Dear colleague,

When adsorption is fast compared with transport along the pore, the depth to which you dose a pore wall with a self-limiting adsorbate grows as the square root of the exposure. The seven problems below derive this law with its prefactor and apply it to phosphorus in silicon pores.

My premises are these. The pore is a straight circular cylinder of diameter $d$ along $z\ge 0$, deep enough to be treated as semi-infinite. At first it is empty and its wall is bare. From $t=0$ on, the number density of the gas at the mouth is held at $n_0$. The gas is ideal, consists of molecules of mass $m$, and has the wall temperature $T$. Its mean free path is much larger than $d$, and I leave out collisions between molecules. A molecule that strikes the wall either binds irreversibly where it lands or is at once re-emitted diffusely. The wall binds at most $N_s$ molecules per area, and reaction products take no part.

\paragraph{Problem 1.}
Find the rate at which a gas of density $n$ strikes unit area of wall.

\paragraph{Solution.}
The Maxwell distribution of speeds $c$ has the mean
\begin{equation}
v=\int_0^\infty 4\pi c^3\left(\frac{m}{2\pi k_BT}\right)^{3/2}e^{-mc^2/2k_BT}\,dc=\sqrt{\frac{8k_BT}{\pi m}} .
\label{speed}
\end{equation}
Molecules moving within a solid angle $d\Omega$ have the density $n\,d\Omega/4\pi$. If their direction makes an angle $\chi$ with the normal of a surface, they carry the flux $(nv/4\pi)\cos\chi\,d\Omega$ through it. The sum over a hemisphere is
\begin{equation}
\Gamma=\frac{nv}{2}\int_0^{\pi/2}\cos\chi\,\sin\chi\,d\chi=\frac{nv}{4}.
\label{wallflux}
\end{equation}
By diffuse re-emission I mean that the wall returns molecules with this same distribution. A wall element that emits the flux $nv/4$ therefore fills each outgoing direction with the density $n\,d\Omega/4\pi$.

\paragraph{Problem 2.}
Find the steady flow along a long pore whose wall binds nothing and emits the flux $n(z)v/4$, with a constant gradient $n'=dn/dz$.

\paragraph{Solution.}
Contributions from equal distances upstream and downstream average to $n(z)$. Each wall element thus receives what it emits, and $n(z)$ is also the gas density at $z$.

Take a point in the cross-section at $z$, and a direction of flight with polar angle $\chi$ from the pore axis and azimuth $\varphi$. Trace the flight back to the wall, and call the length of its projection on the cross-section $\ell$. The molecule started at $z-\ell\cot\chi$, and without collisions the density per solid angle is constant along its path. The axial flux at the point is
\begin{equation}
j=\frac{v}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^\pi (n-n'\ell\cot\chi)\cos\chi\,\sin\chi\,d\chi
=-\frac{vn'}{8}\int_0^{2\pi}\ell\,d\varphi ,
\end{equation}
because the term in $n$ vanishes and $\int_0^\pi\cos^2\chi\,d\chi=\pi/2$.

To integrate over the cross-section at fixed $\varphi$, cut it into chords parallel to the projected flight. The chord at distance $y$ from the axis has length $2\sqrt{d^2/4-y^2}$, and the integral of $\ell$ along it is half the square of that length. Hence
\begin{equation}
\int\ell\,dA=\int_{-d/2}^{d/2}2\left(\frac{d^2}{4}-y^2\right)dy=\frac{d^3}{3}.
\end{equation}
The integral over $\varphi$ adds a factor $2\pi$, so the number of molecules passing per time is
\begin{equation}
Q=-\frac{\pi v d^3}{12}\,n'=-\frac{\pi d^2}{4}\,D\,n',\qquad D=\frac{vd}{3}.
\label{knudsen}
\end{equation}
This is Fick's law with the Knudsen coefficient $D$. From here on I use it locally, on the premise that the density profile extends over lengths much larger than $d$.

\paragraph{Problem 3.}
Let adsorption be so fast that the wall is saturated for $z<L(t)$ and bare beyond, with $n=0$ at the front. Leave out the molecules stored in the gas, and find $L(t)$.

\paragraph{Solution.}
The saturated wall binds nothing and the gas stores nothing, so $Q$ is the same at every $z<L$. By (\ref{knudsen}) the density is then linear, $n=n_0(1-z/L)$. Advancing the front by $dL$ takes $N_s\pi d\,dL$ molecules, which the flow supplies:
\begin{equation}
N_s\pi d\,\frac{dL}{dt}=\frac{\pi v d^3}{12}\,\frac{n_0}{L}.
\end{equation}
Thus $L^2$ grows at the constant rate $vd^2n_0/6N_s$, and with $L(0)=0$ the saturated length is
\begin{equation}
L=d\,\sqrt{\frac{v\,n_0\,t}{6N_s}} .
\label{law}
\end{equation}
With the pressure $p=n_0k_BT$ at the mouth and (\ref{speed}), the exposure you need for a given depth is
\begin{equation}
p\,t=\frac32\,N_s\sqrt{2\pi mk_BT}\left(\frac{L}{d}\right)^2 .
\label{exposure}
\end{equation}
In the remaining problems $L$ denotes the length (\ref{law}).

\paragraph{Problem 4.}
Keep the sharp front but restore the storage of molecules in the gas. By how much does the front fall behind $L$?

\paragraph{Solution.}
Behind the front, now at $L_g$, the density obeys $\partial_tn=D\,\partial_z^2n$. At the front $n=0$, and the balance of molecules reads $-D\,\partial_zn=(4N_s/d)\,dL_g/dt$. The diffusion equation and both boundary values of $n$ are satisfied by
\begin{equation}
n=n_0\left[1-\frac{\mathrm{erf}\,(z/2\sqrt{Dt})}{\mathrm{erf}\,\lambda}\right],\qquad L_g=2\lambda\sqrt{Dt}.
\end{equation}
Insertion into the balance fixes the constant $\lambda$:
\begin{equation}
\sqrt{\pi}\,\lambda\,e^{\lambda^2}\,\mathrm{erf}\,\lambda=\epsilon,\qquad \epsilon=\frac{n_0d}{4N_s}.
\label{stefan}
\end{equation}
Here $\epsilon$ is the number of molecules in a length of pore filled at density $n_0$, divided by the number its wall can bind. For small $\lambda$ the left side is $2\lambda^2+4\lambda^4/3+\dots$, so $\lambda^2=(\epsilon/2)(1-\epsilon/3+\dots)$. Since (\ref{law}) can be written $L^2=2\epsilon Dt$,
\begin{equation}
\frac{L_g}{L}=1-\frac{\epsilon}{6}+O(\epsilon^2).
\label{storage}
\end{equation}
Storage preserves the square root of time, and it can be dropped for $\epsilon\ll1$.

\paragraph{Problem 5.}
Drop the storage again, and let a molecule bind with probability $s(1-\theta)$, where $\theta$ is the occupied fraction of the $N_s$ sites. Take $s\ll1$ and keep the coefficient $D$ of (\ref{knudsen}). Find the uptake and the width of the front, and state what ``fast'' adsorption requires.

\paragraph{Solution.}
The wall area per pore volume is $4/d$. With the impact rate (\ref{wallflux}), the balances for wall and gas are
\begin{equation}
N_s\,\partial_t\theta=\frac{sv}{4}\,n\,(1-\theta),\qquad D\,\partial_z^2n=\frac{4N_s}{d}\,\partial_t\theta .
\end{equation}
Introduce the local exposure
\begin{equation}
u(z,t)=\frac{sv}{4N_s}\int_0^t n(z,t')\,dt',\qquad u_0=u(0,t)=\frac{svn_0t}{4N_s}.
\end{equation}
The wall balance integrates to $\theta=1-e^{-u}$. The gas balance, integrated over time, becomes
\begin{equation}
w^2\,\partial_z^2u=1-e^{-u},\qquad w=\sqrt{\frac{Dd}{sv}}=\frac{d}{\sqrt{3s}} .
\label{profile}
\end{equation}
Multiply by $\partial_zu$ and integrate, with $u$ and $\partial_zu$ vanishing deep in the pore:
\begin{equation}
-w\,\partial_zu=g(u),\qquad g(u)=\sqrt{2\,(u-1+e^{-u})}.
\end{equation}
The exposure therefore has the value $u$ at the depth
\begin{equation}
z=w\int_u^{u_0}\frac{du'}{g(u')} .
\label{depth}
\end{equation}

I measure the uptake by the length $\Lambda=\int_0^\infty\theta\,dz$ of saturated wall that would hold the same number of molecules. By (\ref{profile}), $\Lambda$ equals $-w^2\partial_zu$ at the mouth, which is $w\,g(u_0)$. In the product $2w^2u_0$ the factor $s$ cancels and leaves $L^2$, so
\begin{equation}
\Lambda=L\,\sqrt{1-\frac{1-e^{-u_0}}{u_0}},\qquad u_0=\frac{L^2}{2w^2}.
\label{uptake}
\end{equation}
For $u_0\ll1$ this gives $\Lambda\simeq wu_0$, linear in time and dependent on $s$. For $u_0\gg1$ it gives $\Lambda\simeq L(1-1/2u_0)$, where the correction is the reciprocal of $2u_0$, and the law (\ref{law}) is recovered.

Once $u_0>\ln10$, equation (\ref{depth}) shows that the coverage falls from $9/10$ to $1/10$ over the distance
\begin{equation}
\Delta=w\int_{\ln(10/9)}^{\ln10}\frac{du}{g(u)}=3.45\,w ,
\label{width}
\end{equation}
which does not change with time. Adsorption is thus fast when $L\gg w$, that is, when $L/d\gg1/\sqrt{3s}$. The local use of Fick's law across this front requires $w\gg d$.

\paragraph{Problem 6.}
You want to dose silicon pores of diameter $50$~nm to a depth of $20$~$\mu$m, at $400$~K and with $10$~Pa of a volatile phosphorus compound at the mouth. Take a model molecule with one phosphorus atom and these assumed parameters: mass $140$~amu, hard-sphere diameter $\sigma=0.6$~nm, saturation density $N_s=2$~nm$^{-2}$, and sticking probability $s=0.003$. Find the pulse length and check the premises.

\paragraph{Solution.}
All numbers that follow belong to this model. The gas has $n_0=1.81 \times 10^{15}$~cm$^{-3}$ and $v=246$~m/s, so $D=0.0410$~cm$^2$/s. Equation (\ref{exposure}) requires an exposure of $43.1$~Pa\,s, which is a pulse of
\begin{equation}
t=4.31\ \mathrm{s}.
\end{equation}
Twice the depth takes four times as long, $17.2$~s.

The hard-sphere mean free path at the mouth, $1/(\sqrt2\,\pi\sigma^2n_0)$, is $345$~$\mu$m and exceeds both the diameter and the dosed depth. The storage parameter of (\ref{stefan}) is $\epsilon=1.13 \times 10^{-5}$, so by (\ref{storage}) the front falls behind by the fraction $1.89 \times 10^{-6}$.

The length $w=527$~nm is more than ten diameters and less than a tenth of $L$. The exposure at the mouth is $u_0=720$, and by (\ref{uptake}) the uptake length is $0.069$ percent below $L$. Setting $u=\ln2$ in (\ref{depth}) puts half coverage at $19.9$~$\mu$m, within one percent of $L$. The width (\ref{width}) of the front is $\Delta=1.82$~$\mu$m.

The pulse length $t$ is varied in the figure, which compares the uptake length (\ref{uptake}) with the law (\ref{law}) for $s=0.003$, $3 \times 10^{-4}$ and $3 \times 10^{-5}$, at $p=10$~Pa and $d=50$~nm and with the other parameters unchanged. Each uptake curve rises linearly at first and then joins the same square-root line, the later the smaller $s$ is. Your pulse of $4.31$~s lies far beyond this crossover for $s=0.003$, and even for the smallest $s$ the uptake is only $7.2$ percent below $L$.

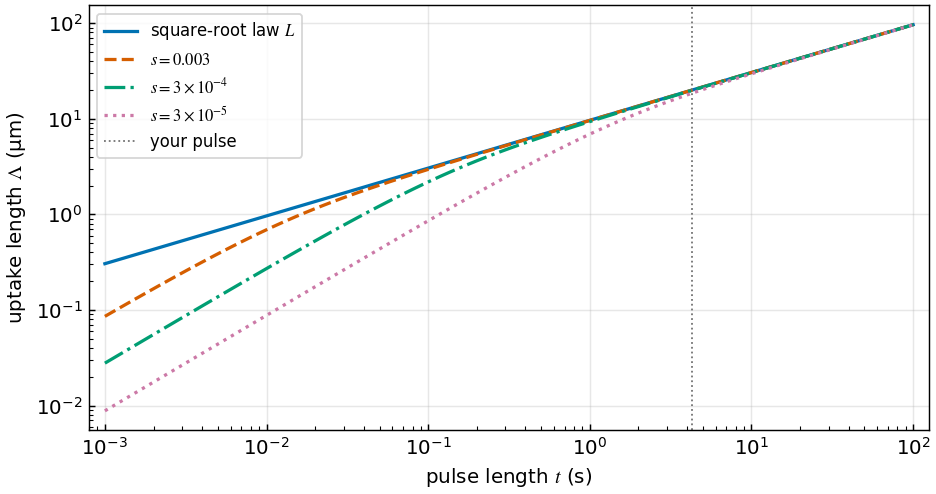

\paragraph{Problem 7.}
Drive the phosphorus in. Model the silicon belonging to one pore as a coaxial shell with inner radius $a=d/2$ and an assumed outer radius $b=80$~nm. An assumed fraction $f=0.5$ of the adsorbed atoms enters at $r=a$ when the anneal begins. Thereafter all faces of the shell are impermeable, and the atoms diffuse with a constant coefficient $D_P$. Find the doping level, and decide whether the shell can be evened out radially while the front is preserved.

\paragraph{Solution.}
A length $dz$ of shell has the volume $\pi(b^2-a^2)\,dz$ and receives $fN_s\theta\,\pi d\,dz$ atoms. Where the wall was saturated, the mean phosphorus concentration is therefore
\begin{equation}
C=\frac{fN_s\,d}{b^2-a^2}=8.66 \times 10^{18}\ \mathrm{cm}^{-3}.
\end{equation}

The diffusion equation in the shell separates in $r$ and $z$. In terms of the Bessel functions $J_\nu$ and $Y_\nu$, the nonuniform radial modes without flux at $r=a$ are $J_0(kr)Y_1(ka)-Y_0(kr)J_1(ka)$. They have no flux at $r=b$ if
\begin{equation}
J_1(kb)\,Y_1(ka)-Y_1(kb)\,J_1(ka)=0 ,
\end{equation}
and in an anneal of duration $\tau$ they decay by the factor $\exp(-k^2D_P\tau)$. The smallest positive root has $1/k=16.7$~nm. Choose $k^2D_P\tau=5$ for this root, so that every nonuniform mode falls by at least a factor $e^5$.

Meanwhile the radial mean obeys the one-dimensional diffusion equation in $z$. Its initial profile, mirrored at the top face, is convolved with a Gaussian of standard deviation
\begin{equation}
\sqrt{2D_P\tau}=\frac{\sqrt{10}}{k}=52.9\ \mathrm{nm}.
\end{equation}
This length is independent of $D_P$ and is less than a tenth of $\Delta$. In the model, your pulse of $4.31$~s and this anneal thus dope the silicon between the pores to $8.66 \times 10^{18}$~cm$^{-3}$, down to a front near $20$~$\mu$m. The level is set by $fN_s$ and the geometry, and you set the depth separately through the exposure, by $L=d\sqrt{vn_0t/6N_s}$.

With best wishes